# Bambini–Berman pulses: asymmetry and the loss of complete population return

## 1. Premises and conventions

- The system has two states, $|1\rangle$ and $|2\rangle$, with energies $0$ and $\hbar\omega_0$. There is no decay and no dephasing.
- The drive has constant frequency $\omega$ and constant phase. The detuning $\Delta=\omega_0-\omega$ is constant.
- The coupling is taken in rotating-wave form, with a real Rabi frequency $\Omega(t)\ge 0$ of finite area $A=\int_{-\infty}^{\infty}\Omega\,dt>0$.
- The system is in $|1\rangle$ at $t\to-\infty$.

The Hamiltonian is

$$H=\hbar\omega_0|2\rangle\langle 2|+\frac{\hbar\Omega(t)}{2}\left(e^{-i\omega t}|2\rangle\langle 1|+e^{i\omega t}|1\rangle\langle 2|\right).$$

Insert $|\psi\rangle=c_1|1\rangle+c_2e^{-i\omega_0t}|2\rangle$ into the Schrödinger equation:

$$i\dot c_1=\frac{\Omega}{2}e^{-i\Delta t}c_2,\qquad i\dot c_2=\frac{\Omega}{2}e^{i\Delta t}c_1,\qquad c_1(-\infty)=1,\quad c_2(-\infty)=0. \tag{1}$$

$H$ is Hermitian, so $|c_1|^2+|c_2|^2=1$. Hence $|\dot c_j|\le\Omega/2$, and since $A$ is finite both amplitudes have limits at $t\to+\infty$. The transition probability is $P=|c_2(+\infty)|^2$. **Complete population return** means $P=0$.

For $\Delta=0$, (1) is solved by $c_1=\cos\varphi$, $c_2=-i\sin\varphi$ with $\varphi=\frac12\int_{-\infty}^t\Omega\,dt'$. Thus $P=\sin^2(A/2)$ on resonance, whatever the shape: $A=\pi$ inverts the population and $A=2\pi$ returns it.

## 2. The pulse family

Choose two times $T_1,T_2>0$ and parametrise time by $z\in(0,1)$:

$$t=\frac{T_1}{2}\ln z-\frac{T_2}{2}\ln(1-z),\qquad \frac{dt}{dz}=\frac{T_1(1-z)+T_2z}{2z(1-z)}. \tag{2}$$

The derivative is positive, and $t\to-\infty$ as $z\to0$, $t\to+\infty$ as $z\to1$. So (2) maps the interval one-to-one onto the time axis. The Bambini–Berman pulses are defined by

$$\Omega=\frac{2A}{\pi}\,\frac{\sqrt{z(1-z)}}{T_1(1-z)+T_2z}. \tag{3}$$

**Area.** Multiplying (3) by $dt/dz$ removes $T_1$ and $T_2$:

$$\Omega\,dt=\frac{A}{\pi}\,\frac{dz}{\sqrt{z(1-z)}}. \tag{4}$$

Since $\int_0^1dz/\sqrt{z(1-z)}=\pi$, the parameter $A$ in (3) is the area.

**Edges.** For $t\to-\infty$, (2) gives $z\simeq e^{2t/T_1}$. For $t\to+\infty$ it gives $1-z\simeq e^{-2t/T_2}$. Therefore

$$\Omega\simeq\frac{2A}{\pi T_1}e^{t/T_1}\quad(t\to-\infty),\qquad \Omega\simeq\frac{2A}{\pi T_2}e^{-t/T_2}\quad(t\to+\infty).$$

The rise time $T_1$ and the fall time $T_2$ are thus $1/e$ times of the amplitude $\Omega$, not of $\Omega^2$. For $T_1\ne T_2$ the two tails have different exponents, so the pulse is not symmetric about any instant.

**Peak.** The inequality of arithmetic and geometric means gives $T_1(1-z)+T_2z\ge2\sqrt{T_1T_2\,z(1-z)}$, with equality at $z=T_1/(T_1+T_2)$. Hence

$$\Omega_{\max}=\frac{A}{\pi\sqrt{T_1T_2}}. \tag{5}$$

**Symmetric member.** For $T_1=T_2=T$, (2) inverts to $z=1/(1+e^{-2t/T})$. Then $2\sqrt{z(1-z)}=\operatorname{sech}(t/T)$ and $\Omega=(A/\pi T)\operatorname{sech}(t/T)$, the Rosen–Zener pulse.

## 3. Reduction to the hypergeometric equation

Define the dimensionless parameters

$$a=\frac{A}{2\pi},\qquad \delta_j=\frac{\Delta T_j}{2},\qquad x=\frac{\delta_2-\delta_1}{2}=\frac{\Delta(T_2-T_1)}{4}.$$

By (2), the phase factor is a product of powers: $e^{-i\Delta t}=z^{-i\delta_1}(1-z)^{i\delta_2}$. Multiply (1) by $dt/dz$ and use (4). With a prime for $d/dz$,

$$ic_1'=g\,c_2,\qquad ic_2'=g^*c_1,\qquad g=a\,z^{-1/2-i\delta_1}(1-z)^{-1/2+i\delta_2}. \tag{6}$$

The function $g$ has no zero on $(0,1)$. Differentiate the first equation, then substitute $c_2=ic_1'/g$ and $c_2'=-ig^*c_1$:

$$c_1''-\frac{g'}{g}\,c_1'+|g|^2c_1=0,$$

where

$$\frac{g'}{g}=-\frac{\frac12+i\delta_1}{z}+\frac{\frac12-i\delta_2}{1-z},\qquad |g|^2=\frac{a^2}{z(1-z)}.$$

Multiply by $z(1-z)$ and use $\delta_2-\delta_1=2x$:

$$z(1-z)\,c_1''+\left[\tfrac12+i\delta_1-(1-2ix)z\right]c_1'+a^2c_1=0. \tag{7}$$

Compare with the hypergeometric equation, $z(1-z)w''+[\gamma-(\alpha+\beta+1)z]w'-\alpha\beta w=0$. The two agree for

$$\gamma=\tfrac12+i\delta_1,\qquad \alpha+\beta=-2ix,\qquad \alpha\beta=-a^2. \tag{8}$$

So $\alpha$ and $\beta$ are the roots of $s^2+2ixs-a^2=0$:

$$\alpha=-ix+r,\qquad \beta=-ix-r,\qquad r=\sqrt{a^2-x^2}. \tag{9}$$

For $a\ge|x|$, $r$ is real and taken non-negative. For $a<|x|$, write $r=i\rho$ with $\rho=\sqrt{x^2-a^2}$. In both cases (8) gives

$$\gamma-\alpha-\beta=\tfrac12+i\delta_2. \tag{10}$$

## 4. Initial conditions

Let $F(\alpha,\beta;\gamma;z)$ be the Gauss hypergeometric function, equal to 1 at $z=0$. As $\gamma$ is not an integer, the general solution of (7) is

$$c_1=K_1F(\alpha,\beta;\gamma;z)+K_2\,z^{1-\gamma}F(\alpha-\gamma+1,\beta-\gamma+1;2-\gamma;z).$$

Because $\operatorname{Re}(1-\gamma)=\frac12$, the second term vanishes at $z\to0$. The condition $c_1\to1$ fixes $K_1=1$ and leaves $K_2$ open.

$K_2$ follows from $c_2=ic_1'/g$, with $g\simeq a z^{-\gamma}$ near $z=0$. The first term of $c_1$ contributes to $c_2$ a part proportional to $z^{\gamma}$, which tends to zero. The second contributes the constant $iK_2(1-\gamma)/a$. The condition $c_2\to0$ forces $K_2=0$:

$$c_1=F(\alpha,\beta;\gamma;z). \tag{11}$$

To obtain $c_2$, apply the derivative rule and then Euler's transformation:

$$c_1'=\frac{\alpha\beta}{\gamma}F(\alpha+1,\beta+1;\gamma+1;z)=\frac{\alpha\beta}{\gamma}(1-z)^{\gamma-\alpha-\beta-1}F(\gamma-\alpha,\gamma-\beta;\gamma+1;z).$$

By (10) the exponent of $1-z$ is $-\frac12+i\delta_2$, the same as in $g$. This factor cancels in $ic_1'/g$, and with $\alpha\beta=-a^2$,

$$c_2=-\frac{ia}{\gamma}\,z^{\gamma}\,F(\gamma-\alpha,\gamma-\beta;\gamma+1;z). \tag{12}$$

Equations (2), (11) and (12) give the state at every time.

## 5. The transition probability

The end of the pulse is $z\to1$. Gauss's summation theorem states

$$F(p,q;s;1)=\frac{\Gamma(s)\,\Gamma(s-p-q)}{\Gamma(s-p)\,\Gamma(s-q)}\qquad\text{for }\operatorname{Re}(s-p-q)>0.$$

In (12), $s-p-q=1-(\gamma-\alpha-\beta)=\frac12-i\delta_2$, so the condition is met. Also $s-p=1+\alpha$, $s-q=1+\beta$ and $\Gamma(\gamma+1)=\gamma\,\Gamma(\gamma)$. Hence

$$c_2(+\infty)=-ia\,\frac{\Gamma(\frac12+i\delta_1)\,\Gamma(\frac12-i\delta_2)}{\Gamma(1+\alpha)\,\Gamma(1+\beta)}. \tag{13}$$

The modulus follows from $\Gamma(s)^*=\Gamma(s^*)$ and two forms of the reflection formula:

$$\Gamma(\tfrac12+s)\,\Gamma(\tfrac12-s)=\frac{\pi}{\cos\pi s},\qquad \frac{1}{\Gamma(1+s)\,\Gamma(1-s)}=\frac{\sin\pi s}{\pi s}. \tag{14}$$

**Numerator.** The first form, with $s=i\delta_j$, gives $|\Gamma(\frac12\pm i\delta_j)|^2=\pi/\cosh\pi\delta_j$. The squared modulus of the numerator is $\pi^2/D$, where

$$D=\cosh\pi\delta_1\cosh\pi\delta_2.$$

**Denominator.** For real $r$, (9) gives $\alpha^*=-\beta$ and $\beta^*=-\alpha$. For imaginary $r$ it gives $\alpha^*=-\alpha$ and $\beta^*=-\beta$. Either way, the conjugate of $\Gamma(1+\alpha)\Gamma(1+\beta)$ is $\Gamma(1-\alpha)\Gamma(1-\beta)$. The second form of (14) then yields

$$\frac{1}{|\Gamma(1+\alpha)\,\Gamma(1+\beta)|^2}=\frac{\sin\pi\alpha\,\sin\pi\beta}{\pi^2\alpha\beta}.$$

With $\alpha-\beta=2r$ and $\alpha+\beta=-2ix$,

$$\sin\pi\alpha\,\sin\pi\beta=\tfrac12\left(\cos2\pi r-\cosh2\pi x\right)=-\left(\sin^2\pi r+\sinh^2\pi x\right).$$

The minus sign cancels that of $\alpha\beta=-a^2$. The remaining $1/\pi^2a^2$ cancels the factor $\pi^2a^2$ from the rest of (13).

**Result.**

$$\boxed{P=\frac{\sin^2\pi r+\sinh^2\pi x}{\cosh(\pi\Delta T_1/2)\,\cosh(\pi\Delta T_2/2)}},\qquad x=\frac{\Delta(T_2-T_1)}{4},\quad r=\sqrt{\left(\frac{A}{2\pi}\right)^2-x^2}. \tag{15}$$

For $r=i\rho$, read $\sin^2\pi r=-\sinh^2\pi\rho$. Under the premises of section 1 and for the shape (3), the formula holds for all $A,T_1,T_2>0$ and all real $\Delta$. It is even in $\Delta$ and unchanged when $T_1$ and $T_2$ are exchanged.

## 6. Checks

**Normalisation.** Put $y=(\delta_1+\delta_2)/2$. Gauss's theorem applies to (11) by (10), and gives

$$c_1(+\infty)=\frac{\Gamma(\frac12+i\delta_1)\,\Gamma(\frac12+i\delta_2)}{\Gamma(\frac12+iy-r)\,\Gamma(\frac12+iy+r)}.$$

By the first form of (14),

$$|c_1(+\infty)|^2=\frac{\cos\pi(r+iy)\cos\pi(r-iy)}{D}=\frac{\cosh^2\pi y-\sin^2\pi r}{D}.$$

Since $D=\cosh\pi(y-x)\cosh\pi(y+x)=\cosh^2\pi y+\sinh^2\pi x$, this and (15) add up to 1.

**Resonance.** For $\Delta=0$, $x=0$, $r=a$ and $D=1$. So $P=\sin^2(A/2)$, as in section 1.

**Weak pulse.** To first order in $a$, set $c_1=1$ in (6). The integral is Euler's beta function:

$$c_2(+\infty)\simeq-i\int_0^1g^*dz=-ia\,\frac{\Gamma(\frac12+i\delta_1)\,\Gamma(\frac12-i\delta_2)}{\Gamma(1-2ix)},\qquad P\simeq\frac{A^2}{4D}\,\frac{\sinh2\pi x}{2\pi x}.$$

This agrees with (13), because the pair $\alpha,\beta$ tends to $0,-2ix$ as $a\to0$.

## 7. Loss of complete population return

$D$ is finite and positive, so the zeros of $P$ are those of $N=\sin^2\pi r+\sinh^2\pi x$. There are three cases.

1. $x=0$. Then $r=a$ and $N=\sin^2(A/2)$. This vanishes at $A=2\pi n$, $n=1,2,\dots$
2. $x\ne0$ and $a\ge|x|$. Then $r$ is real, and $N\ge\sinh^2\pi x>0$.
3. $x\ne0$ and $0<a<|x|$. Then $N=\sinh^2\pi x-\sinh^2\pi\rho$ with $0<\rho<|x|$, so again $N>0$.

Since $x\propto\Delta(T_2-T_1)$, this proves:

> For the pulses (3) with $A>0$, $P=0$ if and only if $A$ is a multiple of $2\pi$ and either $\Delta=0$ or $T_1=T_2$. A detuned asymmetric pulse of this family leaves population in $|2\rangle$ at every area.

**Role of the symmetry.** Write (1) as $i\dot{\mathbf c}=M(t)\,\mathbf c$. The matrix $M$ is Hermitian and traceless, so the propagator across the whole pulse is unitary with unit determinant:

$$U=\begin{pmatrix}u&-v^*\\ v&u^*\end{pmatrix},\qquad v=c_2(+\infty).$$

If $\Omega(t)$ is even, then $M(t)^{\mathsf T}=M(-t)$. Transposing the time-ordered product for $U$ reverses the order of its factors and replaces each $M(t)$ by $M(-t)$, which restores the original product. So $U^{\mathsf T}=U$, that is $v=-v^*$.

For an even pulse the amplitude is therefore purely imaginary. Return is then one real condition, met wherever $\operatorname{Im}v$ changes sign as $A$ varies. For $T_1=T_2=T$, (13) and (14) give the Rosen–Zener amplitude

$$v=-i\sin(A/2)\operatorname{sech}(\pi\Delta T/2), \tag{16}$$

which changes sign at each $A=2\pi n$, at any detuning. For the family (3) with $T_1\ne T_2$ and $\Delta\ne0$, cases 2 and 3 show that the real and imaginary parts of $v$ have no common zero at $A>0$.

## 8. The floor of the Rabi oscillation

Fix $\Delta$, $T_1$ and $T_2$, and increase $A$. Then $x$ and $D$ stay constant. For $a<|x|$, $\rho$ falls, so $N$ rises monotonically from $0$ to $\sinh^2\pi x$. Beyond that point $r$ is real and increasing, and $\sin^2\pi r$ oscillates between 0 and 1. The minima lie at $r=n$ and the maxima at $r=n-\frac12$, with $n=1,2,\dots$ The areas at the minima and the two extreme values are

$$A_n=2\pi\sqrt{n^2+x^2},\qquad P_{\min}=\frac{\sinh^2\pi x}{D},\qquad P_{\max}=\frac{\cosh^2\pi x}{D}. \tag{17}$$

All minima have the same height, so a larger area does not lower the floor. The ratio $P_{\min}/P_{\max}=\tanh^2\pi x$ is fixed by $x$.

**Small detuning.** Expanding (17),

$$P_{\min}=\left[\frac{\pi\Delta(T_2-T_1)}{4}\right]^2+O(\Delta^4). \tag{18}$$

At the unshifted area $A=2\pi n$, $r=n-x^2/2n+O(x^4)$, so $\sin^2\pi r$ is of order $\Delta^4$. The quadratic term in (18) is thus the same whether or not the area is readjusted to $A_n$.

**Upper bound.** Define angles $\theta_j\in(-\pi/2,\pi/2)$ by $\sin\theta_j=\tanh\pi\delta_j$, so that $\cos\theta_j=\operatorname{sech}\pi\delta_j$. Use

$$2\sinh^2\pi x=\cosh\pi(\delta_2-\delta_1)-1=D-\sinh\pi\delta_1\sinh\pi\delta_2-1.$$

Division by $2D$ gives

$$P_{\min}=\tfrac12\left(1-\sin\theta_1\sin\theta_2-\cos\theta_1\cos\theta_2\right)=\sin^2\frac{\theta_2-\theta_1}{2}. \tag{19}$$

Both angles have the sign of $\Delta$. Hence $|\theta_2-\theta_1|<\pi/2$ and $P_{\min}<\frac12$.

**Detuning of the highest floor.** Take $T_2>T_1$ and $\Delta>0$, with the area set to $A_n$ at each detuning. From the definition of the angles, $d\theta_j/d\Delta=(\pi T_j/2)\operatorname{sech}\pi\delta_j$. So $\theta_2-\theta_1$ grows as long as $\cosh\pi\delta_2/\cosh\pi\delta_1<T_2/T_1$, and falls once the inequality is reversed.

The ratio of the hyperbolic cosines starts at 1 and grows without bound. It is monotonic, since its logarithmic derivative $\frac{\pi}{2}(T_2\tanh\pi\delta_2-T_1\tanh\pi\delta_1)$ is positive. The floor therefore has a single maximum, at

$$\frac{\cosh\pi\delta_2}{\cosh\pi\delta_1}=\frac{T_2}{T_1}. \tag{20}$$

For $T_2=3T_1$, $x=\delta_1$, and the left side is $4\cosh^2\pi\delta_1-3$. Then (20) gives $\cosh^2\pi\delta_1=\frac32$ and $\sinh^2\pi\delta_1=\frac12$. With $D=3\cosh^2\pi\delta_1=\frac92$, the highest floor is $P_{\min}=\frac19$.

## 9. Illustration: an acousto-optically switched pulse on Ca⁺

Model one component of the Ca⁺ line at 729 nm as a two-level system at rest that obeys the premises of section 1. Assume that the acousto-optic switch produces the envelope (3) at constant optical phase, with an assumed rise time $T_1$ = 500 ns and an assumed fall time $T_2$ = 1500 ns. The laser is set to a detuning $\Delta/2\pi$ = 100 kHz. All results below are those of this model.

The parameters are $\delta_1$ = 0.157, $\delta_2$ = 0.471, $x$ = 0.157 and $D$ = 2.60. The table compares (15) with $|v|^2$ from (16) for a symmetric pulse of the same area and detuning, with $T=(T_1+T_2)/2$ = 1000 ns.

| $A$ | $r$ | $P$, asymmetric | $P$, symmetric |
|---|---|---|---|
| $\pi/4$ | 0.0951 $i$ | 0.0662 | 0.0627 |
| $\pi$ | 0.4747 | 0.4840 | 0.4284 |
| $2\pi$ | 0.9876 | 0.1022 | 0 |
| $3\pi$ | 1.492 | 0.4862 | 0.4284 |
| $4\pi$ | 1.994 | 0.1017 | 0 |

The symmetric $2\pi$ pulse returns the whole population. The asymmetric one leaves 10.2 % in the upper state.

By (17), the first minimum lies at $A_1/2\pi$ = 1.012. By (5), this requires a peak Rabi frequency $\Omega_{\max}/2\pi$ = 372 kHz. Readjusting the area to $A_1$ lowers $P$ from 0.1022 to the floor $P_{\min}$ = 0.1016. At larger areas $P$ oscillates between this floor and $P_{\max}$ = 0.4864.

Here $T_2=3T_1$, so the floor reaches its highest value, $\frac19$, at $|\Delta|/2\pi$ = 133 kHz. Near resonance, a target $P_{\min}\le$ 0.0001 requires by (17) that $|\Delta|/2\pi\le$ 2.03 kHz. With these rise and fall times, complete return requires $\Delta=0$.

The floor of an asymmetric pulse vanishes only on resonance: it rises quadratically, passes through a single maximum and then decays without reaching zero. The figure shows $P_{\min}$ from (17) against the detuning for $T_1$ = 500 ns and four fall times, with the area set to $A_n$ at each point. The floor grows with the asymmetry and peaks at $\frac19$ at 133 kHz for $T_2=3T_1$, while for the symmetric pulse it is zero at every detuning.

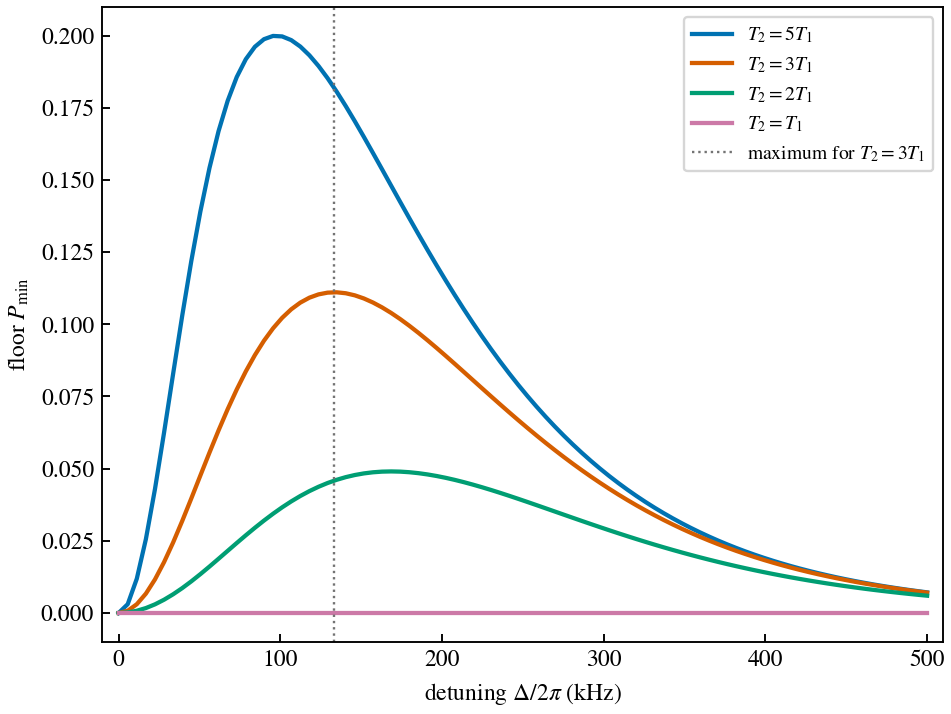

